# Field detachment from a short-range potential

## Question

An electron is bound in an s state by a short-range potential. Outside the potential its field-free wave function is

$$\psi_0(\mathbf r)=A\,\frac{e^{-\kappa r}}{r}\,Y_{00}=\frac{A}{\sqrt{4\pi}}\,\frac{e^{-\kappa r}}{r},$$

and its binding energy is $\kappa^2/2$. A weak static field is applied.

(a) Derive the detachment rate per electron.
(b) Specialise it to the zero-range potential.
(c) Evaluate it for a model H⁻ ion with the assumed parameters $\kappa=$ 0.235 and $A=$ 0.75 (atomic units) in a field of 3 MV/cm.

## Conventions and premises

Atomic units are used, $\hbar=m_e=e=1$ and $4\pi\varepsilon_0=1$. The force on the electron has magnitude $F>0$ and points along $+z$, so its potential energy in the field is $-Fz$.

1. The core is replaced by a point source at the origin, whose strength is the one that produces the tail $\psi_0$ at zero field.
2. The field changes neither the source strength nor the energy $-\kappa^2/2$. The core itself is unaffected by the field.
3. The decay is slow enough to be treated as a stationary outgoing current. The bound system is normalised to 1, so the rate $w$ equals the outgoing probability current.
4. The field is weak, $F\ll\kappa^3$. This premise enters in Step 5.

## Solution to (a)

**Step 1: the source equation.** Away from the origin $\nabla^2\psi_0=\kappa^2\psi_0$. Near the origin $\psi_0\to A/(\sqrt{4\pi}\,r)$, and $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. Hence

$$(-\nabla^2+\kappa^2)\psi_0=\sqrt{4\pi}\,A\,\delta^3(\mathbf r).$$

With the field, the Schrödinger equation at energy $-\kappa^2/2$, multiplied by 2, acquires the term $-2Fz$. By premises 1 and 2 the source stays the same:

$$(-\nabla^2+\kappa^2-2Fz)\psi=\sqrt{4\pi}\,A\,\delta^3(\mathbf r).$$

**Step 2: reduction to one dimension.** The field does not act on the transverse coordinates $\boldsymbol\rho=(x,y)$. Define

$$\varphi_q(z)=\int d^2\rho\;e^{-i\mathbf q\cdot\boldsymbol\rho}\,\psi(\boldsymbol\rho,z).$$

The transverse part of $-\nabla^2$ becomes $q^2$, which gives

$$-\varphi_q''+(\kappa^2+q^2-2Fz)\varphi_q=\sqrt{4\pi}\,A\,\delta(z).$$

Let

$$g=(2F)^{1/3},\qquad a=\frac{\kappa^2+q^2}{g^2},\qquad \xi=a-gz.$$

Since $2F=g^3$, the bracket equals $g^2\xi$. Also $d^2/dz^2=g^2\,d^2/d\xi^2$. For $z\neq0$ the equation is therefore Airy's equation, $d^2\varphi_q/d\xi^2=\xi\varphi_q$.

**Step 3: boundary conditions.** For $z\to-\infty$, $\xi\to+\infty$, and the wave must decay, which selects $\mathrm{Ai}(\xi)$.

For $z\to+\infty$, put $s=-\xi\to+\infty$. The asymptotic forms are

$$\mathrm{Ai}(-s)\simeq\frac{\sin(\tfrac23s^{3/2}+\tfrac{\pi}{4})}{\sqrt\pi\,s^{1/4}},\qquad
\mathrm{Bi}(-s)\simeq\frac{\cos(\tfrac23s^{3/2}+\tfrac{\pi}{4})}{\sqrt\pi\,s^{1/4}}.$$

The combination $C(\xi)=\mathrm{Bi}(\xi)+i\,\mathrm{Ai}(\xi)$ thus has the phase factor $e^{i(2s^{3/2}/3+\pi/4)}$. Its phase grows with $z$, so it is the outgoing wave.

A solution continuous at $z=0$ is

$$\varphi_q(z)=\begin{cases}N\,\mathrm{Ai}(a)\,C(\xi), & z>0,\\ N\,C(a)\,\mathrm{Ai}(\xi), & z<0.\end{cases}$$

Integrating the source equation across $z=0$ gives $\varphi_q'(0^-)-\varphi_q'(0^+)=\sqrt{4\pi}\,A$. Because $d/dz=-g\,d/d\xi$, this reads

$$gN\left[\mathrm{Ai}(a)C'(a)-C(a)\mathrm{Ai}'(a)\right]=\sqrt{4\pi}\,A.$$

The part $i\,\mathrm{Ai}$ of $C$ cancels in the bracket. What remains is the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Bi}\,\mathrm{Ai}'=1/\pi$. Therefore

$$N=\frac{\pi\sqrt{4\pi}\,A}{g}.$$

**Step 4: the current.** The current density along $z$ is $\mathrm{Im}(\psi^*\partial_z\psi)$. Integrating it over a plane $z>0$ and using Parseval's theorem,

$$w=\int\frac{d^2q}{(2\pi)^2}\,\mathrm{Im}(\varphi_q^*\varphi_q').$$

For $z>0$ the same Wronskian gives

$$\mathrm{Im}(\varphi_q^*\varphi_q')=-gN^2\mathrm{Ai}^2(a)\left[\mathrm{Bi}\,\mathrm{Ai}'-\mathrm{Ai}\,\mathrm{Bi}'\right]_{\xi}
=\frac{gN^2}{\pi}\mathrm{Ai}^2(a)=\frac{4\pi^2A^2}{g}\mathrm{Ai}^2(a).$$

This does not depend on $z$, as current conservation requires. For $z<0$, $\varphi_q$ is a constant times a real function, so no current flows to the left, and $w$ is the whole outgoing current.

Now $d^2q=2\pi q\,dq$ and $q\,dq=\tfrac12g^2\,da$. With $a_0=\kappa^2/g^2$,

$$w=\pi A^2g\int_{a_0}^{\infty}\mathrm{Ai}^2(a)\,da.$$

Airy's equation gives

$$\frac{d}{da}\left[a\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right]=\mathrm{Ai}^2+2a\,\mathrm{Ai}\,\mathrm{Ai}'-2\mathrm{Ai}'(a\,\mathrm{Ai})=\mathrm{Ai}^2,$$

and the bracket vanishes at infinity. Under premises 1–3,

$$w=\pi A^2(2F)^{1/3}\left[\mathrm{Ai}'^2(a_0)-a_0\,\mathrm{Ai}^2(a_0)\right],\qquad a_0=\frac{\kappa^2}{(2F)^{2/3}}.\tag{1}$$

**Step 5: the weak-field limit.** Since $a_0^{3/2}=\kappa^3/(2F)$, premise 4 makes $a_0$ large. Throughout the integration range

$$\mathrm{Ai}^2(a)=\frac{e^{-4a^{3/2}/3}}{4\pi\sqrt a}\left[1+O(a^{-3/2})\right].$$

The relative correction is at most of order $a_0^{-3/2}$, that is, of order $F/\kappa^3$. Substituting $a=u^2$ and $u_0=\sqrt{a_0}$ in the leading term,

$$\int_{a_0}^{\infty}\mathrm{Ai}^2(a)\,da\simeq\frac{1}{2\pi}J,\qquad J=\int_{u_0}^{\infty}e^{-4u^3/3}\,du.$$

Integration by parts yields

$$J=\frac{e^{-4u_0^3/3}}{4u_0^2}-\int_{u_0}^{\infty}\frac{e^{-4u^3/3}}{2u^3}\,du.$$

The last integral is positive and smaller than $J/(2u_0^3)=(F/\kappa^3)J$. It vanishes relative to $J$ as $F/\kappa^3\to0$. To leading order,

$$w\simeq\pi A^2g\,\frac{e^{-4u_0^3/3}}{8\pi u_0^2}
=\frac{A^2g^3}{8\kappa^2}\,e^{-4u_0^3/3}.$$

With $g^3=2F$ and $\tfrac43u_0^3=2\kappa^3/(3F)$, the rate per electron is

$$\boxed{\,w=\frac{A^2F}{4\kappa^2}\exp\!\left(-\frac{2\kappa^3}{3F}\right)}\tag{2}$$

## Solution to (b)

For a zero-range potential the tail $\psi_0$ holds at every $r>0$. Its normalisation fixes $A$:

$$1=\int|\psi_0|^2\,d^3r=A^2\int_0^\infty e^{-2\kappa r}\,dr=\frac{A^2}{2\kappa}
\quad\Rightarrow\quad A^2=2\kappa.$$

Inserting this in (2),

$$w=\frac{F}{2\kappa}\exp\!\left(-\frac{2\kappa^3}{3F}\right).$$

## Solution to (c)

**Counting the electrons.** Let the normalised, spatially symmetric two-electron function tend to $\chi(\mathbf r_1)\psi_0(\mathbf r_2)$ when electron 2 is far out, where $\chi$ is the normalised state of the atom left behind. Integration over $\mathbf r_1$ then leaves the current of electron 2 equal to $w$. By symmetry electron 1 carries the same current. The ion therefore decays at the total rate $2w$, and its mean lifetime is $1/(2w)$.

**Numbers.** The atomic unit of field is $E_h/(ea_0)$ (here $a_0$ is the Bohr radius), equal to 5142 MV/cm. The steps are:

| Quantity | Value |
|---|---|
| $F$ in atomic units | 5.83 × 10⁻⁴ |
| $F/\kappa^3$ | 0.0450 |
| Exponent $2\kappa^3/(3F)$ | 14.8 |
| Prefactor $A^2F/(4\kappa^2)$ in atomic units | 0.00149 |
| Rate per electron $w$ from (2) | 2.23 × 10⁷ s⁻¹ |
| Rate per electron from (1) | 2.10 × 10⁷ s⁻¹ |
| Total rate $2w$ from (2) | 4.45 × 10⁷ s⁻¹ |

The ratio $F/\kappa^3$ is below one tenth, in line with premise 4. The weak-field formula (2) exceeds the Airy expression (1) by 6.0 %.

**Answer:** in a static field of 3 MV/cm the model H⁻ ion has a detachment rate of 2.23 × 10⁷ s⁻¹ per electron and a mean lifetime of 22.5 ns.

The detachment rate climbs by several orders of magnitude while the field merely triples, and on the logarithmic scale the rise flattens towards stronger fields. The curve is the rate per electron from (2), with $\kappa=$ 0.235 and $A=$ 0.75 (atomic units) held fixed; the vertical line marks the field of 3 MV/cm used in (c).

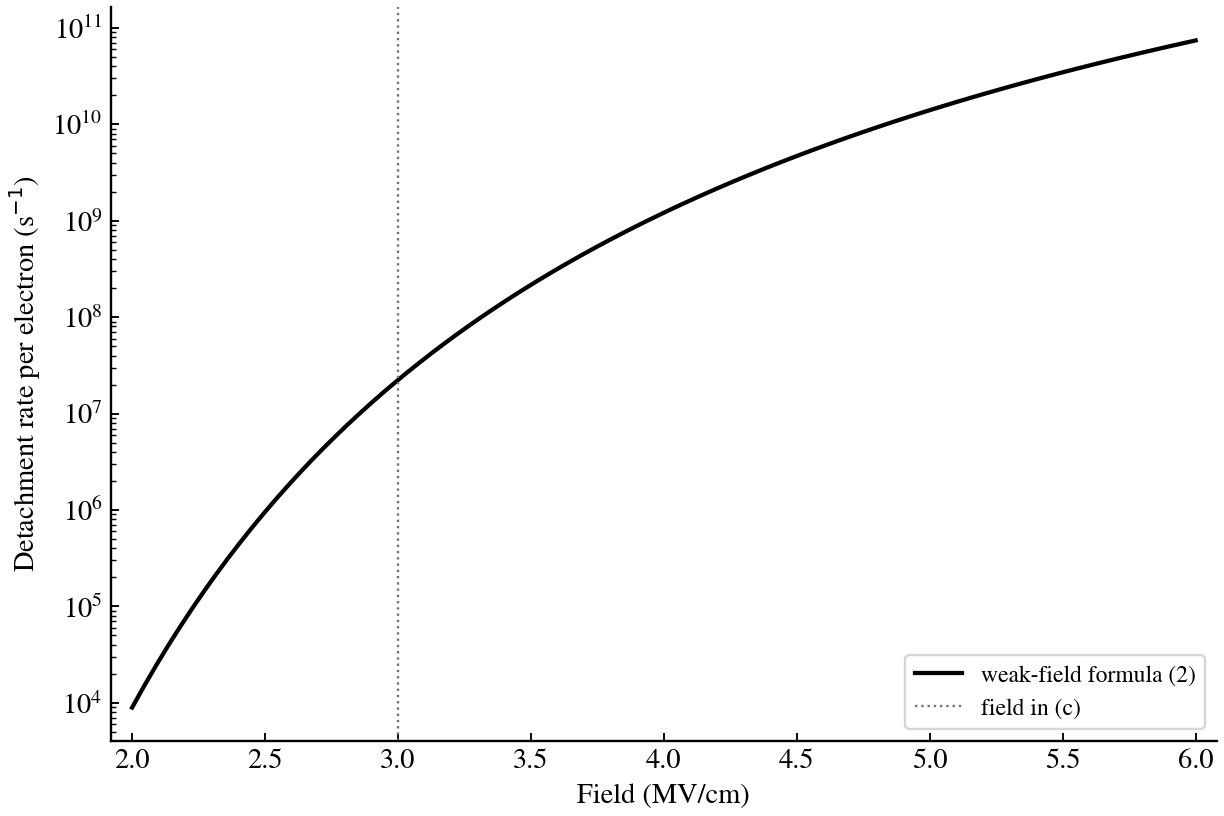

